# Dividing a cycle between chlorination and ion removal

**Student:** A silicon surface is chlorinated for a time $t_1$ and then exposed to low-energy ions for a time $t_2$. The sum $T=t_1+t_2$ is fixed at 4 s, and neither half-step runs to completion. How do the best division and the etch per cycle respond to each of these changes, made one at a time?

- **A.** The chlorine flux rises by 10 %.
- **B.** The ion flux falls by 10 % at unchanged ion energy.
- **C.** The total time $T$ is doubled.
- **D.** Chlorine left over after the ion step is stripped in every cycle, without loss of silicon.

**Lecturer:** First the model. The surface has a fixed number of equivalent sites, each bare or chlorinated. Bare sites become chlorinated at rate constant $k_1$, in the first half-step alone. Chlorinated sites are removed at rate constant $k_2$, in the second half-step alone, and each removal uncovers one bare site. Purges are not counted in $T$, and nothing reacts during them. I take $k_1$ proportional to the chlorine flux and $k_2$ proportional to the ion flux. The assumed values are $k_1=$ 2 s⁻¹ and $k_2=$ 0.5 s⁻¹, so the numbers below belong to this model.

**Student:** Then why not multiply the two completions, $a=1-e^{-k_1t_1}$ and $b=1-e^{-k_2t_2}$?

**Lecturer:** Because in cases A to C a chlorinated site that survives the ions is still chlorinated when the next cycle starts. Let $\theta$ be the chlorinated fraction after the first half-step. The ions leave $(1-b)\theta$, and the next chlorination converts a fraction $a$ of the bare sites. In the steady state

$$\theta=a+(1-a)(1-b)\,\theta .$$

The factor $(1-a)(1-b)$ is below 1, so any starting coverage converges to this state. Let $e$ be the removed fraction of a layer per cycle; its upper limit, for two complete half-steps, is 1. Then $e=b\theta$ gives

$$e=\frac{ab}{a+b-ab},\qquad \frac1e=\frac1a+\frac1b-1 .$$

**Student:** And the best division?

**Lecturer:** Minimise $1/e$. Differentiation gives

$$\frac{d}{dt_1}\frac1a=-\frac{k_1e^{-k_1t_1}}{(1-e^{-k_1t_1})^2}=-\frac{k_1}{4\sinh^2(k_1t_1/2)},$$

and likewise for $1/b$ with $k_2$ and $t_2$. Moving a little time from one half-step to the other changes nothing to first order when

$$\frac{k_1}{4\sinh^2(k_1t_1/2)}=\frac{k_2}{4\sinh^2(k_2t_2/2)}\equiv\lambda .$$

Each side falls as its own time grows, so $1/e$ is convex along the line of fixed $T$. It diverges at both ends of that line, so there is one minimum, and it lies inside. For the starting case it is at $t_1=$ 1.20 s and $t_2=$ 2.80 s, with $e=$ 0.701.

## A. More chlorine

**Student:** Chlorination has become more productive. Shouldn't it receive more time?

**Lecturer:** What counts is the value of its next moment. Call that value $g(k,t)=k/[4\sinh^2(kt/2)]$, the rate at which $1/e$ falls. With $x=kt$,

$$\frac{\partial\ln g}{\partial\ln k}=1-x\coth\frac x2 .$$

Since $\tanh z<z$ for positive $z$, the term $x\coth(x/2)$ exceeds 2, and the derivative is below $-1$. A faster chlorination leaves fewer bare sites, and that outweighs its higher rate constant. At the old division a moment of chlorination is now worth less than a moment of ions. **Prediction: $t_1$ falls and $e$ rises.**

**Student:** By how much?

**Lecturer:** Write $x_i=k_it_i$ and $c_i=\coth(x_i/2)$. At fixed time $g$ responds to $k$ as above, and at fixed $k$ we have $\partial\ln g/\partial t=-k\coth(kt/2)$. Keeping the two values equal while $t_2=T-t_1$ gives

$$\frac{dt_1}{d\ln k_1}=-\frac{x_1c_1-1}{k_1c_1+k_2c_2},\qquad
\frac{dt_1}{d\ln k_2}=+\frac{x_2c_2-1}{k_1c_1+k_2c_2}.$$

**Student:** Doesn't the gain in $e$ also depend on how the division shifts?

**Lecturer:** Not to first order, because $1/e$ is stationary in the division. The direct dependence on $k_1$ remains:

$$\frac{\partial}{\partial k_1}\frac1a=-\frac{t_1}{4\sinh^2(x_1/2)}
\quad\Rightarrow\quad \frac{d\ln e}{d\ln k_1}=e\lambda t_1 .$$

The same steps give $d\ln e/d\ln k_2=e\lambda t_2$. The two sensitivities stand in the ratio of the two optimal times.

For case A we multiply by $\ln(1+r)$, where $r$ is the fractional rise in flux. The estimate is a shift of $t_1$ by −0.0557 s and a rise of $e$ by 1.75 %.

**Calculation.** Solving the optimum condition again with the larger $k_1$ gives $t_1=$ 1.15 s, a shift of −0.0554 s. The etch per cycle becomes 0.713, a rise of 1.70 %.

## B. Fewer ions

**Student:** More chlorine moved time to the ions. Fewer ions is a change in the other direction, on the other half-step. Does time now move to chlorination?

**Lecturer:** Apply the same derivative. Lowering $k_2$ raises the value of the next moment of ions, because more chlorinated sites are left waiting. **Prediction: $t_1$ falls again, but this time $e$ falls too.** Both changes make the ion step slower relative to chlorination, and both move time towards it.

**Student:** Is the loss comparable with the gain in case A?

**Lecturer:** Per unit of $\ln k$, the ion flux matters more by the factor $t_2/t_1=$ 2.32. With the logarithm of the flux ratio, the estimates are a shift of $t_1$ by −0.0430 s and a fall of $e$ by 4.50 %.

**Calculation.** The new optimum has $t_1=$ 1.16 s, a shift of −0.0421 s. The etch per cycle is 0.669, a fall of 4.55 %. In cases A and B all four first-order estimates agree with the full solutions to within a tenth of the change.

## C. Twice the time

**Student:** Here I would double both times and keep the proportions.

**Lecturer:** Both times do grow, but not in proportion. From the optimum condition,

$$\frac{dt_1}{dT}=\frac{k_2c_2}{k_1c_1+k_2c_2}.$$

Subtract $t_1/T$. The difference has the sign of $x_2c_2-x_1c_1$. The function $x\coth(x/2)$ increases with $x$, so this is the sign of $x_2-x_1$. Now look at the optimum condition: with $k_1>k_2$ it requires $\sinh(x_1/2)>\sinh(x_2/2)$, hence $x_1>x_2$. **Prediction: the share $t_1/T$ of the faster half-step falls.**

**Student:** Could it fall to nothing?

**Lecturer:** No. For short times $\sinh z\to z$, and the condition becomes $k_1t_1^2=k_2t_2^2$. For long times the exponentials dominate and $x_1-x_2\to\ln(k_1/k_2)$, so $x_1/x_2\to1$. The two limiting shares are

$$\frac{t_1}{T}\to\frac{\sqrt{k_2}}{\sqrt{k_1}+\sqrt{k_2}}\ \ (T\to0),\qquad
\frac{t_1}{T}\to\frac{k_2}{k_1+k_2}\ \ (T\to\infty).$$

The share is monotonic in $T$, so it stays between 0.333 and 0.200. It starts at 0.301, so it can fall by less than 0.101. Your proportional doubling gives a lower bound on the new optimum, $e\ge$ 0.932, and the upper limit is 1.

**Calculation.** For $T=$ 8 s the optimum is $t_1=$ 2.12 s, a share of 0.265. The etch per cycle is 0.934.

The curve falls all the way from the short-time limit towards the long-time limit, and doubling $T$ from the starting case covers only part of that descent. Plotted is the optimal share $t_1/T$ against the total time, with $k_1=$ 2 s⁻¹ and $k_2=$ 0.5 s⁻¹ held fixed. The two points mark the starting case and case C.

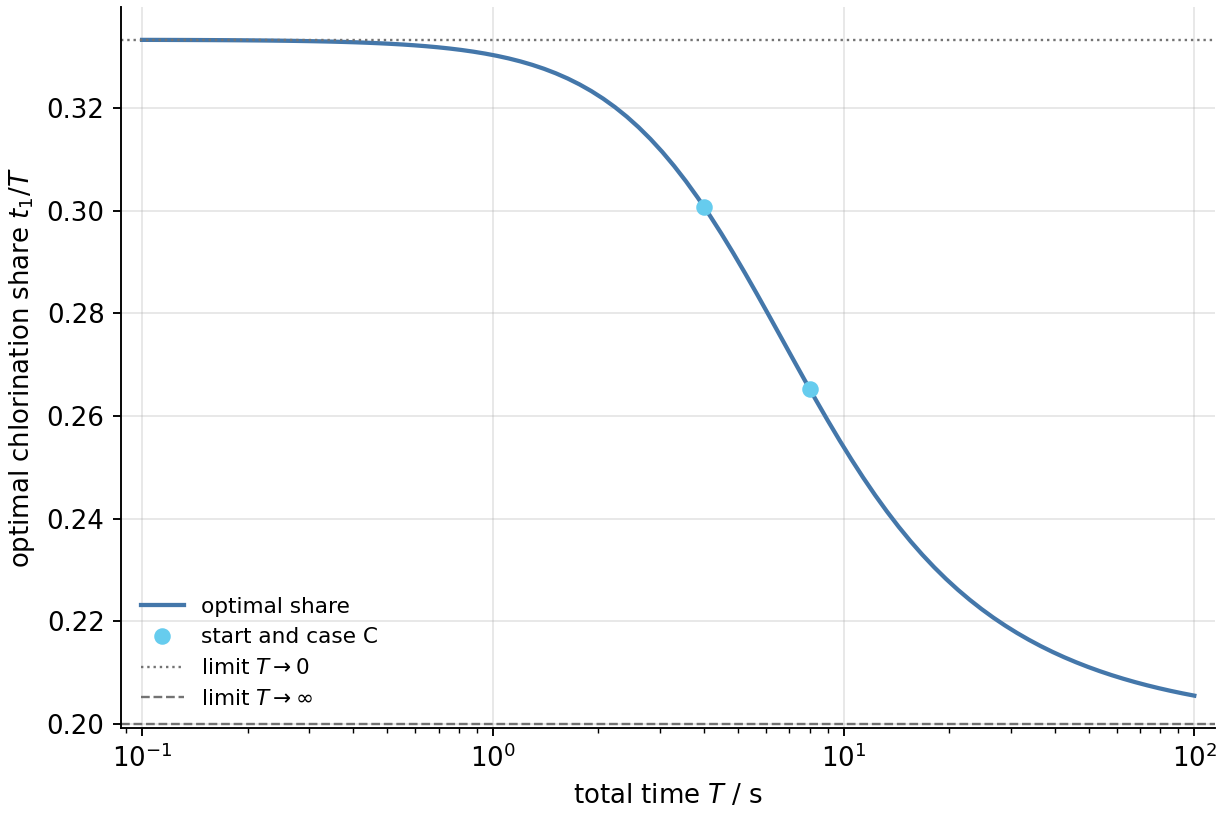

**Student:** What if we double both fluxes instead of the time?

**Lecturer:** Then $e$ and the share are the same as in case C, because $e$ depends on $k_1t_1$ and $k_2t_2$ alone. The times themselves are half as long.

## D. No chlorine carried over

**Student:** Now every cycle starts bare, so my product $ab$ is right?

**Lecturer:** Yes, with the stripping time left out of $T$. At any division the ratio to the former result is

$$\frac{ab}{e}=a+b-ab=1-e^{-(x_1+x_2)}<1 .$$

So $e$ falls. At the old division the fractional loss is $e^{-(x_1+x_2)}$, which is 2.23 %. Dividing the time anew can recover part of it. It cannot recover all of it, since the product lies below the former $e$ at every division.

**Student:** Which half-step gets the extra time? Surely the slow one again.

**Lecturer:** Test the old optimum. In terms of completions, its condition reads

$$\frac{k_1(1-a)}{a^2}=\frac{k_2(1-b)}{b^2}=\lambda .$$

The new target is $\ln a+\ln b$. Moving time to chlorination changes it at the rate

$$\frac{k_1(1-a)}a-\frac{k_2(1-b)}b=\lambda(a-b).$$

This is positive, because $x_1>x_2$ means $a>b$. The target is concave in $t_1$, so its maximum lies at larger $t_1$. **Prediction: $t_1$ rises and $e$ falls, by less than the bound above.** An incomplete chlorination now costs more, since leftover chlorinated sites no longer help to fill the layer.

**Calculation.** The new condition is

$$\frac{k_1}{e^{k_1t_1}-1}=\frac{k_2}{e^{k_2t_2}-1}.$$

It gives $t_1=$ 1.27 s and an etch per cycle of 0.686, a loss of 2.12 %.

## The four answers together

**Student:** So the signs do not follow from whether a change is good or bad for etching.

**Lecturer:** They do not. Compare the signs of the changes in $t_1$ and in $e$:

| Case | $t_1$ / s | $t_2$ / s | $t_1/T$ | $e$ |
|---|---|---|---|---|
| Start | 1.20 | 2.80 | 0.301 | 0.701 |
| A: more chlorine | 1.15 | 2.85 | 0.287 | 0.713 |
| B: fewer ions | 1.16 | 2.84 | 0.290 | 0.669 |
| C: twice the time | 2.12 | 5.88 | 0.265 | 0.934 |
| D: chlorine stripped | 1.27 | 2.73 | 0.317 | 0.686 |

Cases A and B shift time in the same direction with opposite effects on $e$. Cases B and D both lower $e$, yet shift time in opposite directions. The division follows the value of the next moment in each half-step, and that value depends on the sites still waiting to react.